# Crossing symmetry and self-screening: limits and scaling

Self-screening is the part of an approximate self-energy in which an electron is screened by its own polarisation. For one electron on two sites, both this error and the vertex that cancels it have closed forms at every interaction strength.

## Model and conventions

Take two orthonormal orbitals of zero energy on sites $i=A,B$, with hopping $t>0$, on-site repulsion $U>0$ and no intersite repulsion:

$$H=-t\sum_\sigma\left(c^\dagger_{A\sigma}c_{B\sigma}+\text{h.c.}\right)+\frac U2\sum_{i\sigma\sigma'}c^\dagger_{i\sigma}c^\dagger_{i\sigma'}c_{i\sigma'}c_{i\sigma}.$$

The terms with $\sigma=\sigma'$ vanish because $c_{i\sigma}^2=0$. We keep them in the diagrams, so the bare line $v=U$ is spin independent, like the Coulomb interaction. The bonding orbital $b$ lies at $-t$ and the antibonding orbital $a$ at $+t$. In the one-electron ground state, $b$ holds an electron whose spin we call up.

We work at zero temperature with $\hbar=1$ and $G(\tau)=-\langle Tc(\tau)c^\dagger\rangle$ in imaginary time. Functions of $\omega$ are continued from imaginary frequency $i\nu$. With $V$ the sum of a spin-independent external potential $\varphi$ and the Hartree potential, Hedin's equations read

$$\Sigma_{xc}=-GW\Gamma,\qquad W=v+vPW,\qquad P=GG\Gamma,\qquad \Gamma=-\frac{\delta G^{-1}}{\delta V},$$

where the polarisability $P$ includes a spin sum. Here "$GW$" means $\Gamma=1$, evaluated once with Hartree–Fock propagators; its $W$ is that of the random-phase approximation (RPA). For the lone spin-up electron the Hartree potential $U/2$ and the exchange potential $-U/2$ cancel, so the starting levels are $\pm t$.

**Dimensional analysis.** $H$ contains two energies. Every energy is therefore $t$ times a function of $u=U/t$, every spectral weight is a function of $u$, and dynamical quantities depend on $\omega/t$ as well.

## Crossing pairs the bubble with an exchange diagram

Let $F(12;34)$ be the amputated connected part of $\langle Tc_1c_2c_4^\dagger c_3^\dagger\rangle$, each label collecting site, spin and time. Swapping two fermion operators under $T$ changes the sign, which gives the crossing relations

$$F(12;34)=-F(21;34)=-F(12;43).$$

At first order all four labels share one site and time. We fix the overall sign by

$$F_0=U\left(\delta_{\sigma_1\sigma_3}\delta_{\sigma_2\sigma_4}-\delta_{\sigma_1\sigma_4}\delta_{\sigma_2\sigma_3}\right).$$

The second-order self-energy joins two such vertices by three lines, with symmetry factor $1/2$. Write $G_\sigma=G_{ij,\sigma}(\tau)$ and $\bar G_\sigma=G_{ji,\sigma}(-\tau)$, and set $\sigma_1=\sigma$:

$$\Sigma^{(2)}_{ij,\sigma}=-\frac12\sum_{\sigma_2\sigma_3\sigma_4}F_0^2\,G_{\sigma_3}G_{\sigma_4}\bar G_{\sigma_2}=\underbrace{-U^2G_\sigma\sum_{\sigma'}G_{\sigma'}\bar G_{\sigma'}}_{\text{bubble}}+\underbrace{U^2G_\sigma G_\sigma\bar G_\sigma}_{\text{exchange}}.$$

Exchange removes the same-spin bubble and leaves $-U^2G_\sigma G_{-\sigma}\bar G_{-\sigma}$. Since $GW$ keeps the bubble and omits the exchange term, two cases follow.

- If $G_\uparrow=G_\downarrow$, the second-order $GW$ term is **twice** the true one. With $N$ equivalent components in place of two spins, the ratio is $N/(N-1)$.
- If the spin-down levels are empty, $G_\downarrow\bar G_\downarrow=0$. The true spin-up term vanishes, and the whole bubble is self-screening.

## One electron in $GW$

### The spurious pole

A potential equal on both sites moves no charge, so $W=U$ in the even channel. From here on, response functions refer to the odd channel, with density $(n_A-n_B)/\sqrt2$. This operator has matrix element $1/\sqrt2$ between $b$ and $a$, giving the bubble

$$\chi_0(\omega)=\frac12\left(\frac1{\omega-2t}-\frac1{\omega+2t}\right)=\frac{2t}{\omega^2-4t^2}.$$

A single electron moves freely in any external potential, so $\chi_0$ is also the true density response, with its excitation at $2t$. The RPA instead gives

$$W_{\rm RPA}=\frac U{1-U\chi_0}=U+\frac{2tU^2}{\omega^2-h^2},\qquad h=\sqrt{4t^2+2tU}.$$

The one-electron system has no excitation at $h$. We write $x=h/t=\sqrt{4+2u}$.

### Level shift and lost weight

In the site basis, $W^c=W_{\rm RPA}-U$ has elements $+W^c/2$ on the diagonal and $-W^c/2$ off it. Multiplying $G_{ij}$ by this sign pattern interchanges the projectors on $b$ and $a$. The correlation self-energy of the bonding level thus contains the empty antibonding propagator. For $\mathrm{Re}\,\omega<t$, residues give

$$\Sigma_b(\omega)=-\frac12\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\frac{W^c(i\nu)}{\omega+i\nu-t}=\frac{g^2}{\omega-t-h},\qquad g^2=\frac{tU^2}{2h}.$$

The true removal level is the one-electron energy minus the vacuum energy, $-t$. Evaluating $\Sigma_b$ on shell, at $\omega=-t$, lowers it by

$$\delta_1=\frac{g^2}{D}=\frac U4\left(1-\frac2x\right),\qquad D=2t+h.$$

Solving the Dyson equation $\omega+t=\Sigma_b(\omega)$ with $\omega=-t-\delta$ gives $\delta(\delta+D)=g^2$. The shift and the weight $Z=(1-\partial_\omega\Sigma_b)^{-1}$ of this pole are

$$\delta=\frac D2\left(\sqrt{1+r^2}-1\right),\qquad Z=\frac12\left(1+\frac1{\sqrt{1+r^2}}\right),\qquad r=\frac{2g}D=\frac{x-2}{\sqrt{2x}}.$$

The weight $1-Z$ goes to a spurious satellite at $t+h+\delta$.

### Correlation energy

The Hartree–Fock state of one electron is an eigenstate of $H$, so its correlation energy is zero. The RPA assigns it

$$E_c=\int_0^\infty\frac{d\nu}{2\pi}\left\{\ln\left[1-U\chi_0(i\nu)\right]+U\chi_0(i\nu)\right\}=\frac{h-2t}2-\frac U4=-\frac{(h-2t)^2}{8t}.$$

### Second-order bookkeeping

At order $U^2$, $\Sigma_b=(U^2/4)/(\omega-3t)$, which shifts the bonding level by $-\Delta_2$, with $\Delta_2=U^2/16t$. Measure $\omega$ from the midpoint of the Hartree–Fock levels of the spin considered, and take the two-electron reference to be spin restricted. Each spin with a filled bonding orbital then supplies one such bubble. Exchange returns $+\Delta_2$ if the bonding orbital of the electron's own spin is filled.

| Process | Bubble | Exchange | Sum |
|---|---|---|---|
| Remove the lone electron | $-\Delta_2$ | $+\Delta_2$ | $0$ |
| Add an electron of opposite spin | $-\Delta_2$ | $0$ | $-\Delta_2$ |
| Remove one of two electrons | $-2\Delta_2$ | $+\Delta_2$ | $-\Delta_2$ |

The last two rows describe the same energy difference. The even two-electron singlets have diagonal energies $0$ and $U$ and coupling $-2t$, so the ground state lies at $E_2=U/2-\sqrt{4t^2+U^2/4}$. The difference $E_2+t=-t+U/2-\Delta_2+O(U^4)$ confirms both rows.

## The vertex cancels the error

Adding or removing a spin-up electron leaves a state without spin-down electrons, on which the interaction vanishes. Hence $G_\uparrow$ is the free propagator in the potential $\varphi$, and $\Gamma_\uparrow=\delta\varphi/\delta V$. Since $\delta V=(1+U\chi_0)\,\delta\varphi$,

$$\Gamma_\uparrow=\frac1{1+U\chi_0},\qquad P=\chi_0\Gamma_\uparrow,\qquad W=\frac U{1-UP}=U(1+U\chi_0).$$

The vertex acts twice. Inside $P$ it moves the pole of $W$ from $h$ back to $2t$. Inside $\Sigma_{xc}$ it cancels that remaining pole:

$$\boxed{W\,\Gamma_\uparrow=U}$$

The spin-up $\Sigma_{xc}$ reduces to bare exchange and cancels the Hartree potential, so $\delta=0$ and $Z=1$ for every $u$.

If $W$ is held at its RPA form, the factor that restores the same product is the vertex truncated at first order:

$$\Gamma^{(1)}_\uparrow=1-U\chi_0=\frac{\omega^2-h^2}{\omega^2-4t^2},\qquad W_{\rm RPA}\,\Gamma^{(1)}_\uparrow=U.$$

Its zero sits on the spurious pole. Order by order, each chain of $n$ bubbles, $U(U\chi_0)^n$, is cancelled by a chain of $n-1$ bubbles ending in one exchange insertion.

## Limits

### Weak and strong interaction

For $u\ll1$, expand $x=2+u/2-u^2/16+\dots$, which gives $r^2\simeq(u^2/16)(1-u/2)$. Then $\delta=\delta_1+O(tu^4)$ and $1-Z=r^2/4+O(u^4)$.

For $u\gg1$, define $s=(u/2)^{1/4}$, so that $x=2\sqrt{1+s^4}$. Then $r\simeq s(1-s^{-2})$ and $D\simeq2ts^2(1+s^{-2})$. Substitution gives each leading term with its first correction:

| Quantity | $u\ll1$ | $u\gg1$ |
|---|---|---|
| $h/t$ | $2(1+u/4)$ | $2s^2(1+s^{-4}/2)$ |
| $\delta_1/t$ | $(u^2/16)(1-3u/8)$ | $(u/4)(1-s^{-2})$ |
| $\delta/t$ | $(u^2/16)(1-3u/8)$ | $s^3(1-s^{-1})$ |
| $1-Z$ | $(u^2/64)(1-u/2)$ | $\tfrac12(1-s^{-1})$ |
| $-E_c/t$ | $(u^2/32)(1-u/4)$ | $(u/4)(1-2s^{-2})$ |

As $t\to0$ at fixed $U$, the on-shell error tends to $U/4$, the RPA energy to $-U/4$ and the weight to $1/2$. The Dyson shift vanishes as $\delta\simeq t^{1/4}(U/2)^{3/4}$, with a relative correction that decays as $u^{-1/4}$.

### Low and high frequency

The error in the screened interaction is

$$W_{\rm RPA}-W=\frac{4t^2U^3}{(\omega^2-4t^2)(\omega^2-h^2)}.$$

It starts at order $U^3$, so the order-$U^2$ error of $GW$ comes entirely from the vertex missing in $\Sigma_{xc}$. The two poles separate three frequency regimes:

- For $\omega\ll2t$, the error is $(U^3/h^2)\left[1+\omega^2\left(1/4t^2+1/h^2\right)+\dots\right]$.
- For $2t\ll\omega\ll h$, a window that requires $u\gg1$, it is $-2tU^2/\omega^2$ at leading order.
- For $\omega\gg h$, it is $(4t^2U^3/\omega^4)\left[1+(4t^2+h^2)/\omega^2+\dots\right]$.

## Crossovers

Each condition on $x$ converts to a coupling through $u=(x^2-4)/2$.

**End of the power series, $u=2$.** The static vertex $\Gamma_\uparrow(0)=1/(1-u/2)$ diverges here, while $W(0)=U(1-u/2)$ changes sign and their product stays $U$. The series for $h$ has the same radius of convergence, set by its branch point at $u=-2$.

**Bare exchange stops reducing the error, $u=7-\sqrt{17}$.** Adding the unscreened second-order exchange diagram to $GW$ leaves the on-shell shift

$$\Delta_2-\delta_1=tu^2\left[\frac1{16}-\frac1{2x(x+2)}\right].$$

This residue is positive and begins as $3tu^3/128$. It exceeds the original error $\delta_1$ once $x(x+2)>16$, that is, for $x>\sqrt{17}-1$.

**Strong mixing with the satellite, $u=5+3\sqrt5$.** The Dyson shift changes from $g^2/D$ to $g$ around $r=1$. This condition reads $(x-2)^2=2x$, so $x=3+\sqrt5$, where $Z$ equals 0.854.

**Largest shift at fixed $U$, $u=12+8\sqrt3$.** With $y=\delta/U$, the Dyson equation becomes

$$y^2+\frac{2y}{x-2}=\frac1{2x}.$$

Setting $dy/dx=0$ gives $y=(x-2)^2/4x^2$, and substituting back gives $(x-2)^2=4x$. The single root above $2$ is $x=4+2\sqrt3$, where $y=1/x$. Because $y$ vanishes in both limits of $u$, this is the maximum:

$$\delta\le\left(1-\frac{\sqrt3}2\right)U.$$

## Numbers: one s electron shared by two donors

Consider a singly ionised donor pair in a model semiconductor, with one hydrogenic 1s orbital per donor as the site basis of $H$. Assume an orbital radius $a^*$ of 2 nm and a relative permittivity $\varepsilon_r$ of 12. Assume also a hopping $t=t_0e^{-R/a^*}$ at separation $R$, with $t_0$ equal to 200 meV. All values below belong to this model.

At a distance $\rho a^*$ from its centre, the 1s charge produces the potential energy $[1-(1+\rho)e^{-2\rho}]/\rho$ in units of $e^2/4\pi\varepsilon_0\varepsilon_ra^*$. Averaging with the radial weight $4\rho^2e^{-2\rho}$ gives

$$U=\frac58\,\frac{e^2}{4\pi\varepsilon_0\varepsilon_ra^*},$$

which is 37.5 meV. With the vertex included, $h/2t$ and $Z$ in the table would be $1$, and the three energy errors would be zero.

| $R$ (nm) | $t$ (meV) | $u$ | $h/2t$ | $\delta_1$ (meV) | $\delta$ (meV) | $Z$ | $-E_c$ (meV) |
|---|---|---|---|---|---|---|---|
| 4 | 27.1 | 1.39 | 1.30 | 2.17 | 2.13 | 0.983 | 1.23 |
| 8 | 3.66 | 10.2 | 2.47 | 5.58 | 4.71 | 0.865 | 3.98 |
| 12 | 0.496 | 75.6 | 6.23 | 7.87 | 4.74 | 0.715 | 6.78 |
| 20 | 0.00908 | 4130 | 45.5 | 9.17 | 2.39 | 0.575 | 8.97 |

In the first row, the weak-coupling form of $\delta$ gives 3.25 meV at leading order and 1.56 meV with its correction; these bracket the closed-form value. In the last row, the strong-coupling form gives 2.78 meV at leading order and 2.37 meV with its correction.

A coupling $u$ corresponds to the separation $R=a^*\ln(ut_0/U)$, which places the crossovers as follows.

| Crossover | $u$ | $R$ (nm) |
|---|---|---|
| Static vertex diverges | 2 | 4.73 |
| Bare exchange stops reducing the error | 2.88 | 5.46 |
| Strong mixing with the satellite | 11.7 | 8.27 |
| Largest Dyson shift | 25.9 | 9.85 |

The largest shift is 5.02 meV. For $s\gg1$ the shift decays as $e^{-R/4a^*}$, over a length of 8.0 nm, four times the decay length of the true level splitting $2t$. At 20 nm the self-screening shift is 132 times that splitting.

The separation $R$ sets $t$ and hence $u$, and the figure follows the three energy errors along it at fixed $U$ of 37.5 meV, with $a^*$ equal to 2 nm and $t_0$ to 200 meV. The shifts $\delta_1$ and $\delta$ agree at weak coupling and then part: $\delta_1$, like $-E_c$, rises towards $U/4$, or 9.37 meV, while $\delta$ peaks at 9.85 nm and decays slowly. With the vertex included, all three would be zero at every separation.

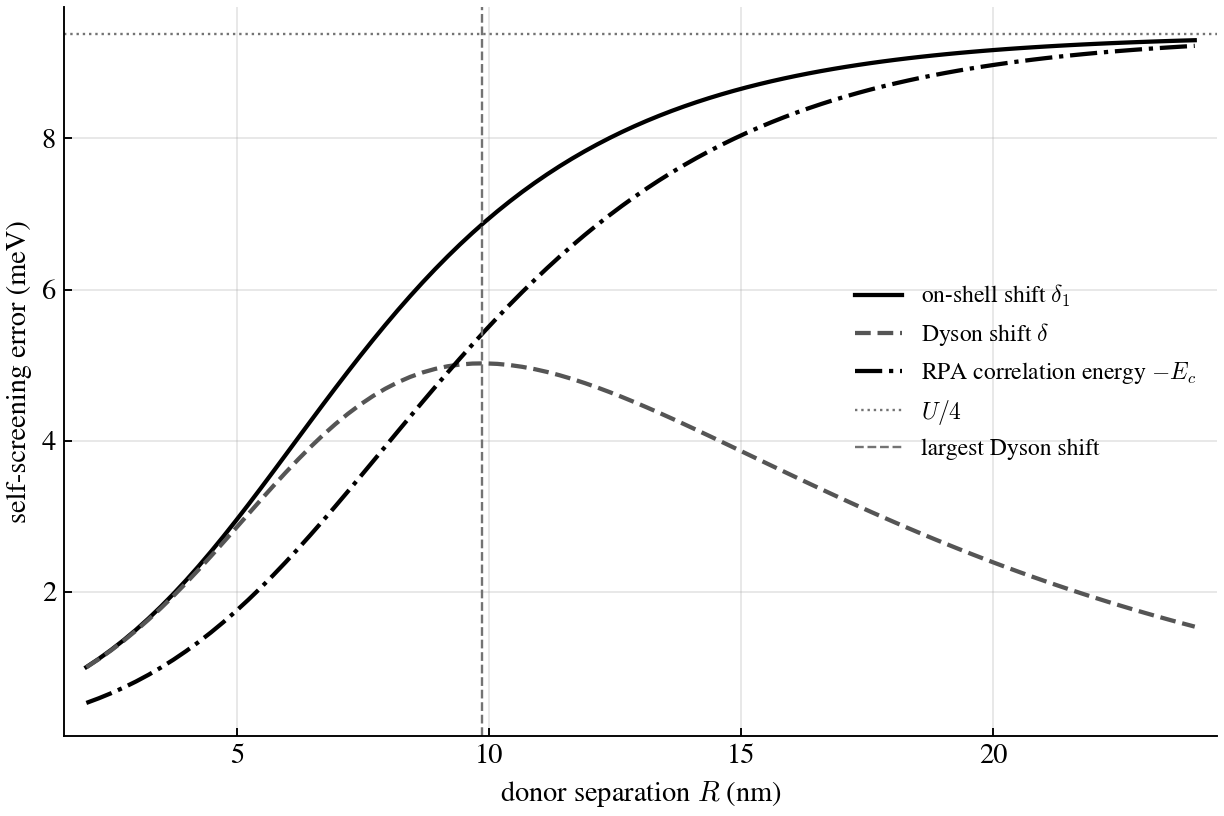

